Dear colleague,

Five amplitudes of the de Haas–van Alphen oscillation suffice to find the electron–phonon coupling constant λ, the impurity half-width Γ and the phonon energy E of the model below, with one reading left over to test whether phonon scattering adds a separate Dingle factor. I derive the amplitude, invert it, and then follow the errors of your readings into the three parameters.

Take a model of a contact silicide: one isotropic parabolic band with an assumed band mass m_b = 0.2 mₑ, where mₑ is the free-electron mass, coupled to one dispersionless phonon mode and to point impurities. All results belong to this model. The table gives the amplitude A of the fundamental of the oscillating magnetization, in a common arbitrary unit. The values are made for the exercise and rounded to three figures. Each has an independent relative standard error σ = 0.005, and I treat the fields B and temperatures T as free of error.

Reading 1: B = 10 T, T = 6 K, A = 65.1
Reading 2: B = 10 T, T = 12 K, A = 5.41
Reading 3: B = 30 T, T = 18 K, A = 271
Reading 4: B = 30 T, T = 4 K, A = 988
Reading 5: B = 30 T, T = 36 K, A = 22.3

Readings 1 and 3 share the ratio T/B, and so do readings 2 and 5.

I use SI units, with e the elementary charge and k Boltzmann's constant. The cyclotron energy W = ħω_c = ħeB/m_b contains the band mass, the magnetic length is ℓ = √(ħ/eB), and the Matsubara energies are ε_n = (2n + 1)πkT. The Green function is G = 1/(iε_n − ξ − Σ), where ξ is the band energy measured from the chemical potential μ. The self-energy Σ is local, meaning independent of momentum. I take its real part at the Matsubara energies to be a constant absorbed in μ and write Σ(iε_n) = −iζ_n, with ζ_n odd in ε_n and positive for n ≥ 0. I hold μ fixed, leave out spin splitting, and take μ to be much larger than W, kT, E and ζ_n.

By the Luttinger–Ward theorem the grand potential is stationary with respect to Σ. To first order in the field-induced change of Σ, its oscillating part is therefore that of −kT Tr ln(−1/G), evaluated with the zero-field Σ. Each Landau level ν = 0, 1, 2, … holds 1/(πℓ²) states per unit area, both spins counted. With q the wave number along the field, the grand potential per volume is

Ω = −(kT/πℓ²) ∑_n ∫(dq/2π) ∑_ν ln(ν + ½ − z) + smooth terms,

z = [μ − ħ²q²/(2m_b) + i(ε_n + ζ_n)]/W.

Poisson's formula turns the sum over ν into integrals of ln(x − z) with the weights (−1)^p exp(2πipx). An integration by parts leaves a pole at x = z, which for n ≥ 0 lies in the upper half-plane. Its residues give the oscillating part −∑_(p≥1) (−1)^p exp(2πipz)/p, and the negative Matsubara energies add the complex conjugate. The integral over q is a Fresnel integral and supplies the factor exp(−iπ/4)/(2πℓ√p). With the frequency F = m_bμ/(ħe), the result is

Ω_osc = [W/(4π⁴ℓ³)] ∑_(p≥1) (−1)^p p^(−5/2) R_p cos(2πpF/B − π/4),   (1)

R_p = (4π²pkT/W) ∑_(n≥0) exp[−2πp(ε_n + ζ_n)/W].   (2)

This is the many-body Lifshitz–Kosevich formula. Put X = 2π²kT/W. For impurities alone, ζ_n = Γ, the series is geometric and R₁ = (X/sinh X) exp(−2πΓ/W), the product of the thermal factor R_T and the Dingle factor R_D. Equation (2) replaces that product when ζ_n depends on n.

The magnetization is −∂Ω/∂B, and to leading order in B/F the derivative acts on the cosine. Since 1/ℓ³ is proportional to B^(3/2), the fundamental has the amplitude

A = C T B^(−1/2) ∑_(n≥0) exp[−2π(ε_n + ζ_n)/W].   (3)

In the prefactor I take T in kelvin and B in tesla. The constant C includes your calibration and is a fourth unknown.

For the phonons I keep the self-consistent one-phonon self-energy without vertex corrections. The density of states per spin N₀ is taken as constant near μ, and the coupling matrix element g and the energy E are independent of T and B. With λ = 2g²N₀/E > 0,

Σ_ph(iε_n) = λkT ∑_m u_(n−m) ∫dξ G(iε_m, ξ),

u_j = 1/[1 + (2πjkT/E)²].   (4)

The integral over ξ equals −iπ sgn ε_m, whatever the size of ζ_m. In terms of j = n − m, the terms with j ≤ n thus carry one sign and those with j > n the other. Because u_j is even in j, the terms with j > n cancel those with j < −n. Adding the impurities, we have for n ≥ 0

ζ_n = Γ + λπkT (1 + 2 ∑_(j=1…n) u_j).   (5)

For n = 0 the inner sum is empty:

ζ₀ = Γ + λπkT.   (6)

This is the first-Matsubara rule. It holds for any ratio kT/E, and E has dropped out of it. Taking the first term out of the series (3) gives

A = C T B^(−1/2) exp[−(1 + λ)X − 2πΓ/W] S,   (7)

S = 1 + ∑_(n≥1) exp[−2X(n + λ ∑_(j=1…n) u_j)].   (8)

Since X is proportional to m_b, the phonons act on the first term by replacing m_b with m* = m_b(1 + λ) in the thermal exponent. The Dingle exponent remains that of the impurities. The higher terms do depend on E, and 0 < u_j < 1 confines them:

1/[1 − exp(−2(1 + λ)X)] < S < 1/[1 − exp(−2X)].   (9)

The lower bound is the limit E → ∞, in which A at fixed field is proportional to T/sinh[(1 + λ)X], the Lifshitz–Kosevich curve with mass m*. A finite E raises the amplitude above that curve.

The electrons are nevertheless scattered inelastically. At a real energy ω measured from μ, the golden rule gives the phonon half-width

γ(ω) = (πλE/2) [2n_B(E) + f(E − ω) + f(E + ω)],

γ(0) = πλE/sinh(E/kT),   (10)

where n_B and f are the Bose and Fermi functions. The spectral representation ζ_n − Γ = (1/π) ∫dω γ(ω) ε_n/(ω² + ε_n²), taken over all real ω, returns (5). The thermal growth of γ is therefore already contained in (6), and an extra Dingle factor built from γ(0) would count it twice.

Now to the inversion. For reading i define y_i = ln(A_i √B_i/T_i) and L_i = ln S_i, so that (7) becomes

y_i = ln C − (1 + λ)X_i − 2πΓ/W_i + L_i.   (11)

The cyclotron energies are 5.79 meV at the lower field and 17.4 meV at the higher. By (9), each L_i lies between zero and Λ_i = −ln[1 − exp(−2X_i)], a bound you can evaluate before knowing any of the unknowns:

Reading 1: X = 1.763, y = 3.5355, Λ = 0.030
Reading 2: X = 3.526, y = 0.3546, Λ = 8.7 × 10⁻⁴
Reading 3: X = 1.763, y = 4.4123, Λ = 0.030
Reading 4: X = 0.3918, y = 7.2100, Λ = 0.61
Reading 5: X = 3.526, y = 1.2217, Λ = 8.7 × 10⁻⁴

The first Matsubara term dominates readings 1, 2, 3 and 5, while reading 4 leaves the most room for the higher terms that carry E. Differences at equal field remove C and Γ, and the difference at equal T/B removes C and the thermal exponent:

1 + λ = (y₁ − y₂ − L₁ + L₂)/(X₂ − X₁),   (12)

Γ = (y₃ − y₁ − L₃ + L₁)/κ,   (13)

L₄ − L₃ = y₄ − y₃ − (1 + λ)(X₃ − X₄).   (14)

Here κ = 2π(1/W₁ − 1/W₃) = 0.724 meV⁻¹. I solve these equations by iteration. The first pass sets L₁ = L₂ = 0 in (12) and, with the resulting λ, solves (14) for E. Each later pass evaluates L₁ and L₂ with the preceding λ and E. I cut the series (8) after n = M, with M = 15 for reading 4 and M = 3 for the others; comparison with the geometric series bounds the remainder by exp[−2(M + 1)X]/[1 − exp(−2X)], which is at most 6.6 × 10⁻⁶ for these readings.

Pass 1: λ = 0.8040, E = 5.03 meV
Pass 2: λ = 0.8018, E = 4.87 meV
Pass 3: λ = 0.8017, E = 4.87 meV

Equation (13) then gives Γ = 1.19 meV, and (11) gives C = 2990. Inserted in (3) and (5), the unrounded values of λ, E, Γ and C reproduce readings 1 to 4 to their printed digits. The thermal mass is m* = 0.360 mₑ. If you write the Dingle factor as exp[−2π²kT_D m*/(ħeB)], its temperature is T_D = Γ/[πk(1 + λ)] = 2.45 K. At reading 4 the amplitude exceeds the Lifshitz–Kosevich curve with the same C, m* and Γ by 6.7 %, and this excess is what measures E.

At which temperatures is the amplitude sensitive to E? The plot shows its excess over the Lifshitz–Kosevich curve at B = 30 T and λ = 0.8017, for the fitted E = 4.87 meV and for half and twice that value, with readings 4, 3 and 5 from left to right. The curves lie far apart at reading 4, where a smaller E gives a larger excess, and merge toward zero at high temperature, where only the first Matsubara term survives.

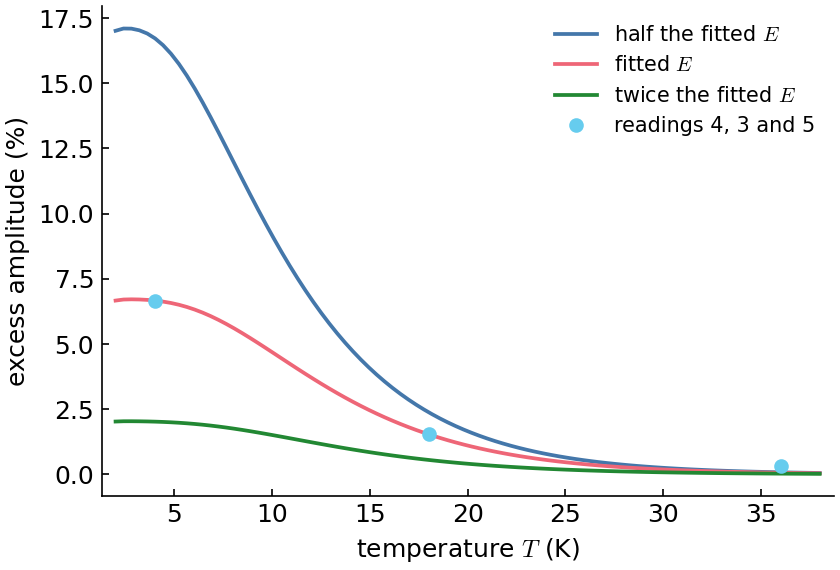

For the errors I work to first order. A relative error in A_i is an absolute error δy_i, so the δy_i are independent with standard deviation σ. If the changes of L₁, L₂ and L₃ are dropped from (12) and (13),

δλ = (δy₁ − δy₂)/(X₂ − X₁),   δΓ = (δy₃ − δy₁)/κ.

The standard errors are then √2 σ/(X₂ − X₁) = 0.0040 for λ and √2 σ/κ = 0.0098 meV for Γ. Reading 1 enters the two with opposite signs, which gives them a correlation coefficient of −1/2 in this approximation. Varying (14) and inserting δλ yields

D δE/E = δy₄ − δy₃ − r(δy₁ − δy₂),

D = ∂(L₄ − L₃)/∂ln E,   r = [X₃ − X₄ + ∂(L₄ − L₃)/∂λ]/(X₂ − X₁).

Differentiation of (8) at the solution gives D = −0.0819 and r = 0.644. The relative standard error of E is σ√(2 + 2r²)/|D| = 0.10. The term in r carries the uncertainty of the mass into the extrapolation from reading 3 to reading 4. The small slope D makes E the least well determined of the three parameters in relative terms.

To restore the dropped changes, collect the unknowns in θ = (ln C, λ, Γ, ln E). Equation (11) for readings 1 to 4 gives δy = J δθ, where row i of the matrix J is

(1,  −X_i + ∂L_i/∂λ,  −2π/W_i,  ∂L_i/∂ln E).

Its determinant is nonzero at the solution, so the solution is locally unique by the inverse function theorem. From δθ = J⁻¹δy the covariance matrix of the parameters is σ²J⁻¹(J⁻¹)ᵀ, and its diagonal gives

λ = 0.8017 ± 0.0042,
Γ = 1.194 ± 0.010 meV,
E = 4.9 ± 0.5 meV.

Each of these errors agrees with its simple estimate to within a tenth. A calibration error common to all readings shifts every y_i equally, so it changes C and leaves λ, Γ and E untouched.

An error in the assumed band mass acts differently. With the L_i dropped, (11) contains m_b through the products m_b(1 + λ) and m_bΓ. The readings fix these products, whence δλ = −(1 + λ) δm_b/m_b and δΓ = −Γ δm_b/m_b. With the L_i kept, the readings stay unchanged if

δθ = −J⁻¹v δm_b/m_b,   v_i = −(1 + λ)X_i − 2πΓ/W_i + X_i ∂L_i/∂X_i,

where v_i is the derivative of (11) with respect to ln m_b. Raising m_b by an assumed 5 % shifts λ by −0.090, Γ by −0.057 meV and E by −0.17 meV. The shift of λ is more than ten times its statistical error, whereas m* moves by less than its own statistical error. Your value of λ should therefore be quoted together with the band mass used.

Reading 5 has not entered the fit, and it tests the rule (6). Form the combination

Q = y₁ − y₂ − y₃ + y₅.

Because X₁ = X₃ and X₂ = X₅, and because the readings pair off at equal fields, C, Γ and the thermal exponents all cancel, leaving Q = (L₁ − L₃) + (L₅ − L₂). At fixed X a higher temperature lowers every u_j and so raises S. The first bracket thus lies between −Λ₁ and 0 and the second between 0 and Λ₂. For any λ, Γ and E the model demands

−0.030 < Q < 8.7 × 10⁻⁴.

Your readings give Q = -0.010, with a standard error 2σ = 0.010. This lies inside the interval and within one standard error of the value -0.012 computed from the fitted parameters.

Suppose instead that each amplitude carried an extra factor exp[−2πγ(0)/W]. With the inferred λ and E, equation (10) gives γ(0) = 5.3 meV at reading 5, which is 4.5 times the impurity half-width. The four extra factors would change Q by −1.31, more than a hundred standard errors. The readings exclude that damping: although the phonon half-width at the Fermi level exceeds Γ at the highest temperature, the Dingle exponent in (7) is set by the impurity value Γ = 1.19 meV.

With best regards